# Negative differential conductivity: the role of the drift energy

## Balance equations

A steady, uniform swarm of electrons (mass $m$, charge $-e$) drifts in a uniform field of strength $E$ through an isotropic gas of number density $N$. Collisions conserve the number of electrons. The $z$ axis points along the electric force. With $\varepsilon=mv^2/2$, the drift velocity is $W=\langle v_z\rangle$ and the mean energy is $u=\langle\varepsilon\rangle$.

An electron loses momentum at the mean rate $m\nu(\varepsilon)\mathbf v$ and energy at the mean rate $P(\varepsilon)$, all collision types included. Thus $\nu$ is the momentum-transfer frequency and $P$ is a power per electron. Gain equals loss:

$$eE=m\langle\nu v_z\rangle,\qquad eEW=\langle P\rangle. \tag{1}$$

Take power laws over the whole distribution,

$$\nu\propto\varepsilon^a,\qquad P\propto\varepsilon^b,\qquad s\equiv a+b>0,$$

with $a>-5/2$ and $b>-3/2$ so that the averages below converge. Negative differential conductivity (NDC) means $S\equiv d\ln W/d\ln E<0$ at fixed $N$.

## Where the assumption enters

Equations (1) contain two unknown averages. The assumption under study closes them: **the friction per unit drift velocity and the power loss are functions of $u$ alone**,

$$\langle\nu v_z\rangle=A\,\nu(u)\,W,\qquad \langle P\rangle=B\,P(u), \tag{2}$$

with constants $A$ and $B$. A subscript 0 marks results that rest on (2). Insert (2) in (1) and eliminate first $W$, then $E$:

$$(eE)^2=mAB\,\nu(u_0)P(u_0)\propto u_0^{\,s},\qquad W_0^2=\frac{B\,P(u_0)}{mA\,\nu(u_0)}\propto u_0^{\,b-a}. \tag{3}$$

Since $s>0$, the mean energy $u_0\propto E^{2/s}$ rises with the field, and

$$S_0=\frac{b-a}{b+a}. \tag{4}$$

NDC occurs for $b<a$.

The mean energy has a directed part and a random part,

$$u=\tfrac12mW^2+\tfrac12m\langle|\mathbf v-\mathbf W|^2\rangle .$$

Define the drift fraction $\eta=mW^2/(2u)$. Assumption (2) gives the same friction coefficient and the same loss to all swarms of equal $u$, whatever their $\eta$. By (3),

$$\eta_0\propto u_0^{\,b-a-1}\propto E^{-2(1+a-b)/s}. \tag{5}$$

Unless $b=a+1$, the drift fraction changes along the curve $W(E)$. A dependence of the averages on $\eta$ then enters the slope.

## The averages at finite drift

Replace (2) by the premise that the velocity distribution is a displaced Maxwellian with temperature $\theta$ in energy units,

$$f\propto\exp\!\left[-\frac{m|\mathbf v-\mathbf W|^2}{2\theta}\right].$$

Then $u=\tfrac32\theta+\tfrac12mW^2$, so

$$\theta=\tfrac23u(1-\eta),\qquad X\equiv\frac{mW^2}{2\theta}=\frac{3\eta}{2(1-\eta)}. \tag{6}$$

Let $\xi=v\sqrt{m/2\theta}$, $\mu=v_z/v$ and $y=2\xi\sqrt X$. The normalised distribution is $\pi^{-3/2}\exp(-X-\xi^2+y\mu)\,d^3\xi$. The loss and the friction need one angular average each:

$$\frac12\int_{-1}^{1}\exp(y\mu)\,d\mu=\sum_{n\ge0}\frac{y^{2n}}{(2n+1)!},\qquad \frac12\int_{-1}^{1}\mu\exp(y\mu)\,d\mu=\sum_{n\ge0}\frac{(2n+2)\,y^{2n+1}}{(2n+3)!}.$$

Integrate term by term with $\int_0^\infty\xi^{2p-1}\exp(-\xi^2)\,d\xi=\Gamma(p)/2$. The two sums become $M(b+\tfrac32,\tfrac32,X)$ and $M(a+\tfrac52,\tfrac52,X)$, where

$$M(p,q,x)=1+\frac pq\,x+\frac{p(p+1)}{q(q+1)}\frac{x^2}{2!}+\dots$$

is Kummer's function. Kummer's transformation, $\exp(-X)M(p,q,X)=M(q-p,q,-X)$, absorbs the remaining exponential:

$$\langle\nu v_z\rangle=\frac{\Gamma(a+\frac52)}{\Gamma(\frac52)}\,\nu(\theta)\,W\,M(-a,\tfrac52,-X),\qquad \langle P\rangle=\frac{\Gamma(b+\frac32)}{\Gamma(\frac32)}\,P(\theta)\,M(-b,\tfrac32,-X).$$

Eliminate $\theta$ with (6):

$$\langle\nu v_z\rangle=A\,\nu(u)\,W\,F(\eta),\qquad \langle P\rangle=B\,P(u)\,G(\eta), \tag{7}$$

$$A=\left(\tfrac23\right)^a\frac{\Gamma(a+\frac52)}{\Gamma(\frac52)},\qquad B=\left(\tfrac23\right)^b\frac{\Gamma(b+\frac32)}{\Gamma(\frac32)},$$

$$F=(1-\eta)^aM(-a,\tfrac52,-X),\qquad G=(1-\eta)^bM(-b,\tfrac32,-X).$$

Since $F(0)=G(0)=1$, assumption (2) is the limit $\eta\to0$ of (7). Expanding with $X=\tfrac32\eta+O(\eta^2)$ gives

$$F=1-a\eta+\tfrac35a\eta+O(\eta^2)=1-\tfrac25a\eta+O(\eta^2),\qquad G=1-b\eta+b\eta+O(\eta^2)=1+O(\eta^2). \tag{8}$$

In each expansion the first term in $\eta$ comes from cooling the random motion at fixed $u$, and the second from displacing the distribution. They cancel in the loss. In the friction they leave a net reduction for $a>0$.

## First correction

Insert (7) in (1) and divide by the solution (3) at the same field:

$$\left(\frac u{u_0}\right)^a\frac W{W_0}\,F=1,\qquad \frac W{W_0}=\left(\frac u{u_0}\right)^bG.$$

Hence

$$\frac u{u_0}=(FG)^{-1/s},\qquad \frac W{W_0}=G\,(FG)^{-b/s}. \tag{9}$$

To first order, $\eta$ may be replaced by $\eta_0$ in (8):

$$\frac u{u_0}=1+\frac{2a}{5s}\,\eta_0+O(\eta_0^2),\qquad \frac W{W_0}=1+\frac{2ab}{5s}\,\eta_0+O(\eta_0^2). \tag{10}$$

Differentiate $\ln W$ with respect to $\ln E$, using (5) for $\eta_0$:

$$\boxed{S=\frac{b-a}{b+a}-\frac{4ab\,(1+a-b)}{5(a+b)^2}\,\eta_0+O(\eta_0^2)} \tag{11}$$

The correction vanishes in three cases:

- $a=0$: the friction is $m\nu W$ for any distribution.
- $b=0$: the loss is constant, so (1) forces $W\propto1/E$.
- $b=a+1$: the drift fraction does not depend on the field, so (10) rescales $W$ by a constant.

For the boundary of NDC, set $S=0$ in (11). This makes $b-a$ of order $\eta_0$, so $b=a$ may be used in the correction term. To first order the criterion becomes

$$b<a+\tfrac25a\,\eta_0. \tag{12}$$

The drift energy widens the range of exponents that gives NDC. At $b=a$, where (4) predicts a flat curve, (11) gives $S=-\eta_0/5$.

Results (11) and (12) hold under the premises used: a steady uniform swarm, conserved electron number, power-law rates, a displaced Maxwellian and $\eta_0\ll1$.

## All orders in the drift fraction

The remainder of (11) follows from keeping $F$ and $G$ whole. Since $\eta/\eta_0=(W/W_0)^2\,u_0/u$, equations (9) reduce to one equation for $\eta$:

$$\eta=\eta_0\,G^2\,(FG)^{(1-2b)/s}. \tag{13}$$

Define $\gamma=-d\ln F/d\ln\eta$ and $\lambda=d\ln G/d\ln\eta$. Take logarithmic differentials of (1) with the averages (7), and use $d\ln\eta=2\,d\ln W-d\ln u$:

$$d\ln E=(1-2\gamma)\,d\ln W+(a+\gamma)\,d\ln u,$$

$$d\ln E=(2\lambda-1)\,d\ln W+(b-\lambda)\,d\ln u.$$

Eliminating $d\ln u$ gives

$$S=\frac{b-a-\gamma-\lambda}{a+b+\gamma(1-2b)-\lambda(1+2a)}. \tag{14}$$

By (8), $\gamma=\tfrac25a\eta+O(\eta^2)$ and $\lambda=O(\eta^2)$, so (14) reproduces (11) at first order.

## Size in a model gas at 20 Td

A model molecular process gas stands in for CF₄ at $E/N$ = 20 Td, where 1 Td = 10⁻²¹ V m². Its parameters are assumed, and the numbers below belong to the model, not to CF₄.

- The momentum-transfer cross-section is assumed to rise linearly, $\nu/(Nv)=\sigma_1\varepsilon/\varepsilon_1$, with assumed values $\sigma_1$ = 5 Å² at $\varepsilon_1$ = 1 eV. The assumed linear rise means $a$ = 1.5.
- The energy-loss cross-section $\Lambda=P/(Nv)$ is assumed constant, with the assumed value 0.8 eV Å². The assumed constancy means $b$ = 0.5.

These exponents give $A$ = 2.46 and $B$ = 0.921. Equations (3) become

$$\left(\frac{eE}{N}\right)^2=2AB\,\varepsilon_1\sigma_1\Lambda\left(\frac{u_0}{\varepsilon_1}\right)^2,\qquad \eta_0=\left(\frac{B\Lambda N}{eE}\right)^2,$$

so $\eta_0$ = 0.136. Equation (11) reads $S=-\tfrac12-\tfrac3{10}\eta_0$ to first order. Solving (13) gives $\eta$ = 0.136, with $\gamma$ = 0.0881 and $\lambda$ = 0.00209.

| Treatment | $u$ (eV) | $W$ (km/s) | $S$ |
|---|---|---|---|
| Assumption (2): equations (3), (4) | 0.470 | 149.8 | −0.500 |
| First order: equations (10), (11) | 0.489 | 152.9 | −0.541 |
| All orders: equations (9), (13), (14) | 0.490 | 153.2 | −0.547 |

The first correction raises the drift velocity by 2.0 %. It changes the slope by −0.041, which steepens the fall of $W$ by 8.1 %. The higher orders together add −0.0066, less than a fifth of the first correction. Because $\eta_0\propto E^{-2}$ in this model, doubling the field divides the first correction to the slope by 4.

The plot below shows $S$ against $E/N$ in the three treatments, with $a$ = 1.5, $b$ = 0.5 and the cross-sections of the model held fixed. At high fields the drift fraction is small, and both corrected slopes approach the constant $S_0$ = −0.500 of assumption (2). Toward low fields the drift fraction grows, the fall of $W$ steepens, and the first-order result (11) increasingly underestimates that steepening.

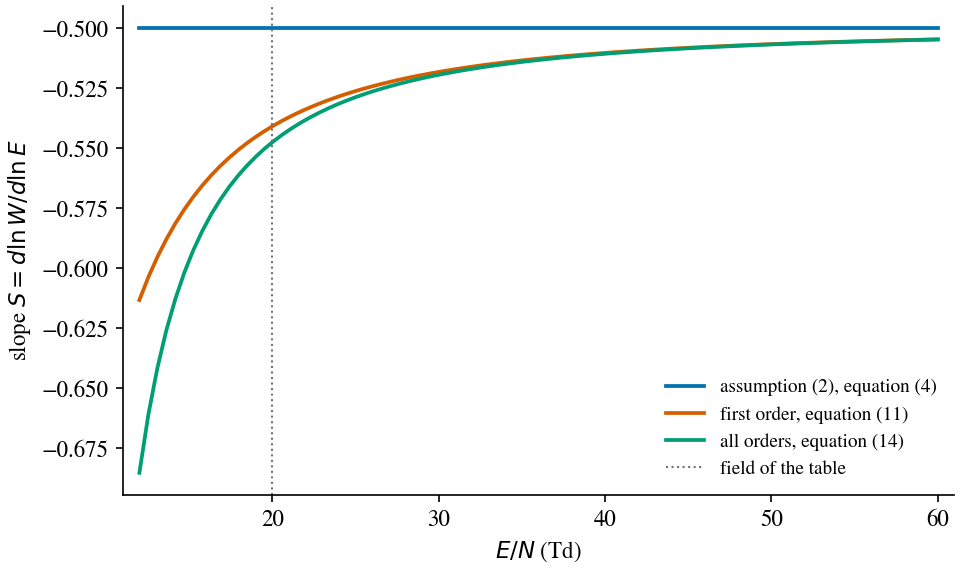

In the criterion (12), the added term $\tfrac25a\eta_0$ is 0.081, against $a-b=1$. The model gas shows NDC at 20 Td both with assumption (2) and without it.